Dear colleague,

A homogeneous strain shifts the fourfold valence band top of a diamond-structure crystal and splits it into two doublets, and to first order three constants describe the whole effect. I derive this for you below, turn it into a splitting for any direction of uniaxial stress, and evaluate it for a model silicon p-channel stressed along [110].

## Premises and conventions

1. The crystal has the diamond structure, with point group $O_h$, and the axes $x,y,z$ lie along the cube edges. The electrons obey a one-electron Hamiltonian that is invariant under time reversal. All energies are electron energies, counted from the unstrained band top, so the highest level is the ground state of a hole.

2. Without spin, the band top lies at $\mathbf k=0$ and is a triplet of real orbitals $\phi_x,\phi_y,\phi_z$ that transform like $yz,zx,xy$ (the representation $\Gamma_{25'}$, or $T_{2g}$). The spin-orbit interaction is linear in the spin, is taken within this triplet, and splits it by an energy $\Delta>0$ with the fourfold level on top.

3. The strain $e_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, where $\mathbf u$ is the displacement, is homogeneous. Extension counts as positive, and $e_{xy}$ is the tensor component, half the engineering shear. Matrix elements are kept to first order in $e$. Any relative displacement of the two sublattices takes its equilibrium value, which is linear in $e$, and is thereby included.

4. Stress and strain are related by Hooke's law for a stable cubic crystal.

5. The strain splitting is small compared with $\Delta$. I use this premise for the main result and replace it later, when I derive the correction from the split-off level.

Angular momenta are in units of $\hbar$, the $\sigma_i$ are the Pauli matrices, and "c.p." stands for the two further terms obtained by cyclic permutation of $x,y,z$.

## The unstrained level

Under the 24 proper rotations of the cube, the functions $(yz,zx,xy)$ transform like the vector $(x,y,z)$ times a sign. The sign is $-1$ for the fourfold rotations and for the twofold rotations about face diagonals, and $+1$ for the rest. It cancels whenever an operator is transformed as $UAU^\dagger$, so for the construction of operators the triplet behaves as an angular momentum 1, with matrices $(L_k)_{ij}=-i\epsilon_{kij}$, where $\epsilon_{kij}$ is the Levi-Civita symbol.

The spin is odd under time reversal, so the orbital factor in the spin-orbit operator must be odd too. On real orbitals an odd Hermitian matrix is imaginary and antisymmetric, hence a combination of the $L_k$. Since $\mathbf L$ and $\boldsymbol\sigma$ transform by the same irreducible representation of the cubic group, they form a single invariant, their scalar product. With the zero of energy of premise 1,

$$H_{\rm so}=\frac{\Delta}{3}\,(\mathbf L\cdot\boldsymbol\sigma-1).\tag{1}$$

Put $\mathbf J=\mathbf L+\boldsymbol\sigma/2$, so that $\mathbf L\cdot\boldsymbol\sigma=J(J+1)-\tfrac{11}{4}$. This equals $1$ for $J=\tfrac32$ and $-2$ for $J=\tfrac12$. Equation (1) therefore gives a quartet at energy zero and a doublet, the split-off level $\Gamma_7$, at $-\Delta$.

Summing $e^{-im\theta}$ over $m=\pm\tfrac12,\pm\tfrac32$ gives the character of the quartet for a rotation by $\theta$,

$$\chi_8(\theta)=2\cos\frac{\theta}{2}+2\cos\frac{3\theta}{2}.$$

It changes sign when $2\pi$ is added to $\theta$, so the quartet carries a representation of the double group. The table lists its values, together with those of the other characters we shall need; the extra sign of the orbitals affects just the last two classes, where $\chi_8$ vanishes.

| | identity | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| $\theta$ | 0 | $2\pi/3$ | $\pi$ | $\pi/2$ | $\pi$ |
| $\chi_8$ | 4 | −1 | 0 | 0 | 0 |
| $A_{1g}$ | 1 | 1 | 1 | 1 | 1 |
| $E_g$ | 2 | −1 | 2 | 0 | 0 |
| $T_{2g}$ | 3 | 0 | −1 | −1 | 1 |
| $\chi_s$ (strain) | 6 | 0 | 2 | 0 | 2 |

The group average of $\chi_8^2$ is $(16+8)/24=1$. By the orthogonality theorem the quartet is irreducible: it is the level $\Gamma_8$, and a perturbation that keeps the cubic symmetry cannot split it. From here on, $J_x,J_y,J_z$ denote the $4\times4$ matrices of angular momentum $\tfrac32$.

## How many constants symmetry allows

The strained crystal has a different lattice from the unstrained one, so I first undo the deformation by the change of coordinates $\mathbf r\to(1+e)^{-1}\mathbf r$. In the new coordinates the Hamiltonian has the original periodicity, the point $\mathbf k=0$ stays where it was, and the strain appears as an added operator linear in $e$. By degenerate perturbation theory and premise 5, the shifted energies are the eigenvalues of a Hermitian $4\times4$ matrix $H(e)$, linear in $e$, that acts on the quartet.

A symmetry operation $g$ of the unstrained crystal turns the crystal with strain $e$ into the crystal with strain $geg^{T}$. Time reversal $\Theta$ leaves the strain as it is. If $U(g)$ represents $g$ on the quartet, these two statements read

$$U(g)\,H(e)\,U(g)^\dagger=H(geg^{T}),\qquad \Theta\,H(e)\,\Theta^{-1}=H(e).\tag{2}$$

Lattice translations act as the identity at $\mathbf k=0$. Inversion leaves $e$ unchanged and acts on the quartet as a multiple of the identity, and the sign of a $2\pi$ rotation cancels between $U$ and $U^\dagger$. It is therefore enough to impose the first condition for the 24 proper rotations.

The Hermitian $4\times4$ matrices form a real space of dimension 16. By the addition rule $\tfrac32\otimes\tfrac32=0\oplus1\oplus2\oplus3$, this space consists of tensors of rank $\ell=0,1,2,3$, with $1,3,5,7$ components. The tensor of rank $\ell$ is the symmetrised traceless product of $\ell$ components of $\mathbf J$. Time reversal sends $\mathbf J$ to $-\mathbf J$ and so multiplies that tensor by $(-1)^\ell$. The second condition in (2) thus leaves six matrices: the unit matrix and the five of rank 2.

The strain, a symmetric tensor, also consists of a scalar (its trace) and a tensor of rank 2. The six matrices and the six strain components consequently have the same character,

$$\chi_s(\theta)=2+2\cos\theta+2\cos2\theta,$$

which the table shows to be the sum of the characters of $A_{1g}$, $E_g$ and $T_{2g}$. The number of independent linear maps from strains to matrices that respect the rotations is the group average of the product of the two characters:

$$\frac{1}{24}\left(6^2+3\cdot2^2+6\cdot2^2\right)=3.$$

If we admitted all 16 matrices, whose character is $\chi_8^2$, the average would be $16\cdot6/24=4$. Time reversal removes one coupling, and three remain, one for each of $A_{1g}$, $E_g$ and $T_{2g}$.

## The Hamiltonian

A rotation of the cube permutes the axes and reverses some of them. It therefore permutes $e_{xx},e_{yy},e_{zz}$ in the same way as $J_x^2,J_y^2,J_z^2$. It permutes the shears $e_{xy},e_{yz},e_{zx}$ in the same way, and with the same signs, as $J_xJ_y+J_yJ_x$ and its cyclic partners. Introduce the traceless matrices

$$q_i=J_i^2-\tfrac54,\qquad q_x+q_y+q_z=0,$$

where the sum vanishes because $\mathbf J^2=\tfrac{15}{4}$. Then $\operatorname{Tr}e$, $\sum_i q_ie_{ii}$ and $(J_xJ_y+J_yJ_x)e_{xy}+\text{c.p.}$ each satisfy (2). They are linearly independent and there are three of them, so by the count above they are complete. We obtain the Bir–Pikus Hamiltonian

$$H=a\operatorname{Tr}e+H',$$

$$H'=-b\sum_i q_i\,e_{ii}-\frac{d}{\sqrt3}\Big[(J_xJ_y+J_yJ_x)\,e_{xy}+\text{c.p.}\Big].\tag{3}$$

The deformation potentials $a,b,d$ are energies, real because $H$ is Hermitian, and symmetry does not fix their values. The minus signs and the factor $1/\sqrt3$ in (3) are my convention and define $b$ and $d$ for the rest of this letter.

## Its eigenvalues

Order the basis as $m=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$ along $z$. The raising operator $J_+=J_x+iJ_y$ has the elements $\sqrt{15/4-m(m+1)}$, that is $\sqrt3,2,\sqrt3$, just above the diagonal. Multiplying out gives five matrices, each a Kronecker product of two $2\times2$ factors, of which the first labels the $2\times2$ blocks:

$$Q_1=q_z=\sigma_z\otimes\sigma_z,\qquad Q_2=\frac{J_x^2-J_y^2}{\sqrt3}=\sigma_x\otimes1,$$

$$Q_3=\frac{J_yJ_z+J_zJ_y}{\sqrt3}=\sigma_z\otimes\sigma_y,\qquad Q_4=\frac{J_zJ_x+J_xJ_z}{\sqrt3}=\sigma_z\otimes\sigma_x,$$

$$Q_5=\frac{J_xJ_y+J_yJ_x}{\sqrt3}=\sigma_y\otimes1.$$

From $q_x+q_y=-Q_1$ and $q_x-q_y=\sqrt3\,Q_2$, equation (3) becomes $H'=-\sum_\mu c_\mu Q_\mu$ with

$$c_1=b\left(e_{zz}-\frac{e_{xx}+e_{yy}}{2}\right),\qquad c_2=\frac{\sqrt3}{2}\,b\,(e_{xx}-e_{yy}),$$

$$c_3=d\,e_{yz},\qquad c_4=d\,e_{zx},\qquad c_5=d\,e_{xy}.$$

Written out, this is

$$H'=-\begin{pmatrix}c_1&c_4-ic_3&c_2-ic_5&0\\ c_4+ic_3&-c_1&0&c_2-ic_5\\ c_2+ic_5&0&-c_1&-c_4+ic_3\\ 0&c_2+ic_5&-c_4-ic_3&c_1\end{pmatrix}.$$

Each $Q_\mu$ squares to the unit matrix. Any two different ones anticommute, because their factors anticommute in one slot of the Kronecker product and commute in the other. All cross terms in the square of $H'$ therefore cancel:

$$H'^{\,2}=R^2\cdot1,\qquad R^2=\sum_\mu c_\mu^2,\qquad R\ge0.$$

Expanding the first two squares gives

$$c_1^2+c_2^2=b^2\left[e_{xx}^2-e_{xx}e_{yy}+\text{c.p.}\right]=\frac{b^2}{2}\left[(e_{xx}-e_{yy})^2+\text{c.p.}\right].$$

The eigenvalues of $H'$ are $\pm R$, and since $H'$ is traceless each occurs twice. The energies at $\mathbf k=0$ are thus

$$\boxed{E_\pm=a\operatorname{Tr}e\pm\sqrt{\frac{b^2}{2}\left[(e_{xx}-e_{yy})^2+\text{c.p.}\right]+d^2\left[e_{xy}^2+\text{c.p.}\right]}}\tag{4}$$

and the splitting is $\delta=E_+-E_-=2R$. The two doublets are the Kramers pairs required by time reversal. The constant $a$ moves their centre and does not enter $\delta$. For nonzero $b$ and $d$, the splitting vanishes precisely when the three diagonal strains are equal and the shears are zero, that is, for a pure change of volume.

## Uniaxial stress

Write the stress tensor as $X_{ij}$. Hooke's law for a cubic crystal reads

$$X_{xx}=C_{11}e_{xx}+C_{12}(e_{yy}+e_{zz}),\qquad X_{xy}=2C_{44}\,e_{xy},$$

with their cyclic partners; the factor 2 comes from the tensor shear of premise 3. The inverse relations define the compliances: $e_{xx}=S_{11}X_{xx}+S_{12}(X_{yy}+X_{zz})$ and $e_{xy}=\tfrac12S_{44}X_{xy}$. Subtracting two diagonal equations, adding all three, and comparing the shear equations gives

$$S_{11}-S_{12}=\frac{1}{C_{11}-C_{12}},\qquad S_{11}+2S_{12}=\frac{1}{C_{11}+2C_{12}},\qquad S_{44}=\frac{1}{C_{44}}.$$

All three are positive in a stable crystal. A uniaxial stress $X$ along the unit vector $\mathbf n$ is $X_{ij}=Xn_in_j$, with $X>0$ for tension, and it produces

$$e_{xx}=X\left[S_{12}+(S_{11}-S_{12})\,n_x^2\right],\qquad e_{xy}=\tfrac12S_{44}X\,n_xn_y.\tag{5}$$

The trace is $(S_{11}+2S_{12})X$, so the centre of the two doublets moves by the same amount whichever direction you choose. Define two signed energies,

$$\beta=2b\,(S_{11}-S_{12})X,\qquad \eta=\frac{d\,S_{44}X}{\sqrt3}.\tag{6}$$

Insert (5) into (3). The term $XS_{12}$, common to the three diagonal strains, drops out because the $q_i$ sum to zero, and

$$H'=-\frac{\beta}{2}\sum_i n_i^2q_i-\frac{\eta}{2}\Big[n_xn_y(J_xJ_y+J_yJ_x)+\text{c.p.}\Big].\tag{7}$$

**Along [001]** the shear term is absent and $H'=-\tfrac12\beta q_z$. Since $q_z$ is $-1$ for $m=\pm\tfrac12$ and $+1$ for $m=\pm\tfrac32$, these pairs lie at $+\beta/2$ and $-\beta/2$ from the centre, and

$$\delta_{001}=|\beta|=2|b|\,(S_{11}-S_{12})\,|X|.\tag{8}$$

**Along [111]** every $n_i^2$ is $\tfrac13$, so the first sum in (7) vanishes. The square bracket equals $(\mathbf n\cdot\mathbf J)^2-\tfrac54$, as you see by expanding $(J_x+J_y+J_z)^2/3$. With $m$ now measured along [111], the pair $m=\pm\tfrac12$ lies at $+\eta/2$ and the pair $m=\pm\tfrac32$ at $-\eta/2$, so

$$\delta_{111}=|\eta|=\frac{|d|\,S_{44}\,|X|}{\sqrt3}.\tag{9}$$

For negative $b$ and $d$, compression makes $\beta$ and $\eta$ positive and puts the $m=\pm\tfrac12$ pair on top in both cases.

**Along any direction**, let $\kappa=n_x^2n_y^2+\text{c.p.}$ Squaring $\sum_i n_i^2=1$ gives $\sum_i n_i^4=1-2\kappa$, and hence $(n_x^2-n_y^2)^2+\text{c.p.}=2(1-3\kappa)$. Both $\kappa$ and this sum of squares are non-negative, so $0\le\kappa\le\tfrac13$. With the strains (5), the $b$ term under the root in (4) is $\beta^2(1-3\kappa)/4$ and the $d$ term is $3\kappa\eta^2/4$. Therefore

$$\delta^2(\mathbf n)=(1-3\kappa)\,\delta_{001}^2+3\kappa\,\delta_{111}^2.\tag{10}$$

The squared splitting is a weighted mean of its values along [001] and [111], which are consequently its extremes at fixed $|X|$. It is independent of direction precisely when those two values are equal, which by (8) and (9) means

$$|d|=2\sqrt3\,|b|\,\frac{C_{44}}{C_{11}-C_{12}}.\tag{11}$$

If in addition $b$ and $d$ have the same sign, then $\beta=\eta$ and (7) collapses to $H'=-\tfrac12\beta\,[(\mathbf n\cdot\mathbf J)^2-\tfrac54]$. In that case the angular momentum along the stress is a good quantum number for every direction of the stress.

## Stress along [110]

For your direction, $\mathbf n=(1,1,0)/\sqrt2$, equation (5) gives

$$e_{xx}=e_{yy}=\tfrac12(S_{11}+S_{12})X,\qquad e_{zz}=S_{12}X,\qquad e_{xy}=\tfrac14S_{44}X,\tag{12}$$

and the other two shears vanish. Here $\kappa=\tfrac14$, so

$$\delta_{110}=\tfrac12\sqrt{\beta^2+3\eta^2}=\tfrac12\sqrt{\delta_{001}^2+3\,\delta_{111}^2}.\tag{13}$$

The directions [100] and [001] both have $\kappa=0$ and give the same splitting. You can thus obtain both $|b|$ and $|d|$ with stresses in the plane of a (001) wafer: [100] gives $|b|$ through (8), and [110] then gives $\delta_{111}^2=(4\delta_{110}^2-\delta_{001}^2)/3$ and so $|d|$ through (9).

To identify the upper doublet, introduce $J_\parallel=(J_x+J_y)/\sqrt2$ along the stress and $J_\perp=(J_y-J_x)/\sqrt2$ across it, with $q_\parallel$ and $q_\perp$ defined like the $q_i$. Since $J_xJ_y+J_yJ_x=q_\parallel-q_\perp$, equation (7) becomes

$$H'=\frac{\beta}{4}\,q_z-\frac{\eta}{4}\,(q_\parallel-q_\perp).$$

Each of these three $q$ matrices has $\operatorname{Tr}q^2=4$. They sum to zero, so the trace of the product of two different ones is $-2$. It follows that $\operatorname{Tr}(H'q_\parallel)=-(\beta+3\eta)/2$.

The projector on the upper doublet is $P=\tfrac12(1+H'/R)$, and the mean of $q_\parallel$ in that doublet is $\tfrac12\operatorname{Tr}(Pq_\parallel)=-(\beta+3\eta)/(4\delta_{110})$. If $w$ is the weight in the doublet of the states with $m=\pm\tfrac12$ along [110], the same mean equals $(1-w)-w$. Hence

$$w=\frac12+\frac{\beta+3\eta}{8\,\delta_{110}}.\tag{14}$$

For $\beta=\eta>0$ this gives $w=1$, in agreement with the isotropic form of (7).

## The correction from the split-off level

I now drop premise 5 and keep all six states. In its place I assume that the strain acts on the orbitals alone and leaves (1) unchanged. The Hermitian orbital matrices that are even under time reversal are the real symmetric ones, of ranks 0 and 2 in $\mathbf L$, so the earlier count again gives three constants.

By the Wigner–Eckart theorem, a rank-2 tensor built from $\mathbf L$ is proportional, within the quartet, to the same tensor built from $\mathbf J$. The state $m=\tfrac32$ has $L_z=1$, so there $L_z^2-\tfrac23=\tfrac13$ while $q_z=1$, and the ratio is $\tfrac13$. The orbital operator that reproduces (3) in the quartet is therefore $a\operatorname{Tr}e+V$, with

$$V=-3b\sum_i\left(L_i^2-\tfrac23\right)e_{ii}-\sqrt3\,d\,\Big[(L_xL_y+L_yL_x)\,e_{xy}+\text{c.p.}\Big].$$

Its elements are $V_{xx}=b\,(2e_{xx}-e_{yy}-e_{zz})$ and $V_{xy}=\sqrt3\,d\,e_{xy}$, with their cyclic partners. Summing the diagonal elements, and then the squares of all elements, gives $\operatorname{Tr}V=0$ and $\operatorname{Tr}V^2=6R^2$. With $D=\det V$ and eigenvalues $v_1,v_2,v_3$, the characteristic polynomial of $V$ is

$$p(\lambda)=\prod_i(\lambda-v_i)=\lambda^3-3R^2\lambda-D.$$

The product $\mathbf L\cdot\boldsymbol\sigma$ is unchanged by any joint rotation of orbital index and spin, so we may pass to the principal axes of $V$, with orbitals $\phi_1,\phi_2,\phi_3$. The three states $\phi_1\!\uparrow$, $-i\phi_2\!\uparrow$, $-\phi_3\!\downarrow$ then couple among themselves, and their time-reversed partners form a second block with the same eigenvalues. Among these three states $\mathbf L\cdot\boldsymbol\sigma$ has zeros on the diagonal and $-1$ everywhere else. Counted from $a\operatorname{Tr}e$, the energies $\lambda$ are thus the eigenvalues of

$$M=\begin{pmatrix}v_1&0&0\\0&v_2&0\\0&0&v_3\end{pmatrix}-\frac{\Delta}{3}\begin{pmatrix}1&1&1\\1&1&1\\1&1&1\end{pmatrix}.$$

The second matrix has rank one, so $\det(\lambda-M)$ is linear in $\Delta$ and equals $p(\lambda)+\tfrac13\Delta\,p'(\lambda)$. Setting this to zero and rearranging gives

$$(\lambda^2-R^2)(\lambda+\Delta)=2R^2\lambda+D.\tag{15}$$

Divide by $\Delta$ and let $\Delta\to\infty$: two roots tend to $\pm R$, which is (4) again. For the next order put $\lambda=\pm R+s$, with $s$ of order $1/\Delta$. The leading terms of (15) are $\pm2Rs\Delta=\pm2R^3+D$, so $s=R^2/\Delta\pm D/(2R\Delta)$. The first part raises both doublets equally, and the splitting in the six-state model is

$$\delta^{(6)}=2R+\frac{D}{R\Delta}+O\!\left(\frac{R^3}{\Delta^2}\right).\tag{16}$$

Because $V$ is real and symmetric, $p$ has three real roots, and its discriminant $27(4R^6-D^2)$ is non-negative. Hence $|D|\le2R^3$, and the second term of (16) is at most a fraction $\delta/(2\Delta)$ of the first. This gives premise 5 a quantitative meaning.

Reversing the stress reverses $V$, which keeps $R$ and changes the sign of $D$. If you average the splittings under equal tension and compression, the second term of (16) cancels and you recover $2R$ up to order $R^3/\Delta^2$.

For stress along [110], the strains (12) give $V_{xx}=V_{yy}=\beta/4$, $V_{zz}=-\beta/2$ and $V_{xy}=3\eta/4$. The eigenvalues of $V$ are $(\beta\pm3\eta)/4$ and $-\beta/2$, and their product is

$$D=\frac{\beta\,(9\eta^2-\beta^2)}{32}.\tag{17}$$

## A silicon p-channel under [110] compression

Take a channel along [110] on a (001) wafer, under a uniaxial stress $X$ = −200 MPa along its length. I model it as homogeneously stressed bulk silicon obeying premises 1 to 4, with no gate field and no confinement. The compiled elastic constants are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa (Oses 2018), and the compiled spin-orbit splitting is $\Delta$ = 0.044 eV (Ioffe Institute NSM archive). For the deformation potentials I assume the round values $b$ = −2.0 eV and $d$ = −5.0 eV, so the energies that follow are those of the model. The constant $a$ is not needed, since it drops out of every splitting.

The elastic constants give $S_{11}-S_{12}$ = 0.00983 GPa⁻¹ and $S_{44}$ = 0.0126 GPa⁻¹. By (12), the strains are $e_{xx}=e_{yy}$ = −5.55 × 10⁻⁴, $e_{zz}$ = 4.28 × 10⁻⁴ and $e_{xy}$ = −6.29 × 10⁻⁴.

Equation (6) gives $\beta$ = 7.87 meV and $\eta$ = 7.26 meV, which in the four-state model, that is, under premise 5, are the splittings the same stress would produce along [001] and [111]. They differ by less than a tenth of $\beta$; by (11) they would coincide for $|d|$ = 5.42 eV. For the channel, (13) gives

$\delta_{110}$ = **7.42 meV**,

or 37.1 meV per GPa of stress. By (14), the upper doublet has the weight $w$ = 0.9997 in the states with $m=\pm\tfrac12$ along the channel, so the hole ground state at $\mathbf k=0$ is almost entirely of that kind in the four-state model.

With (17), the second term of (16) adds 0.622 meV. This is 8.38% of $\delta_{110}$, within the bound $\delta_{110}/(2\Delta)$ = 8.43%. Solving the cubic (15) numerically and subtracting its two highest roots gives a splitting of 7.98 meV for your compression and 6.75 meV for an equal tension. Their mean, 7.37 meV, lies within one percent of the Bir–Pikus value of 7.42 meV.

The splitting is plotted below against the magnitude of the stress along [110], for the same elastic constants and with $b$ = −2.0 eV, $d$ = −5.0 eV and $\Delta$ = 0.044 eV. The four-state result (13) is one straight line for both signs of $X$, while the six-state splitting from (15) bends above it under compression and below it under tension. The mean of the two follows the line much further than either does alone, but it too falls below as $\delta_{110}$ approaches $\Delta$.

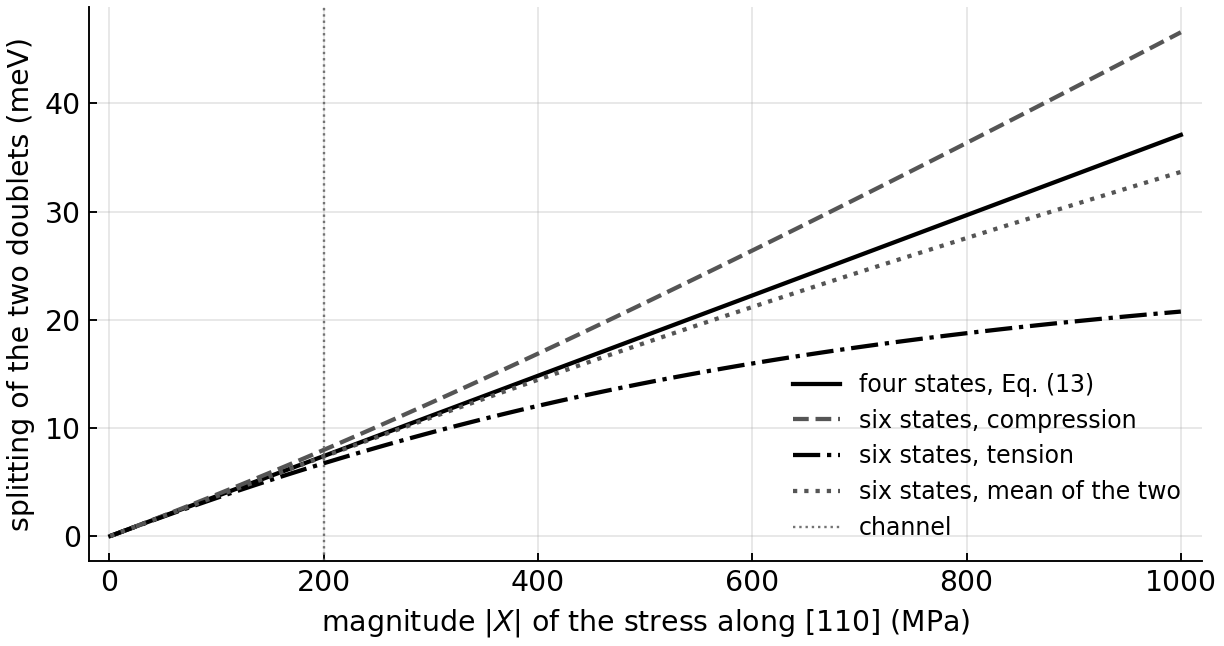

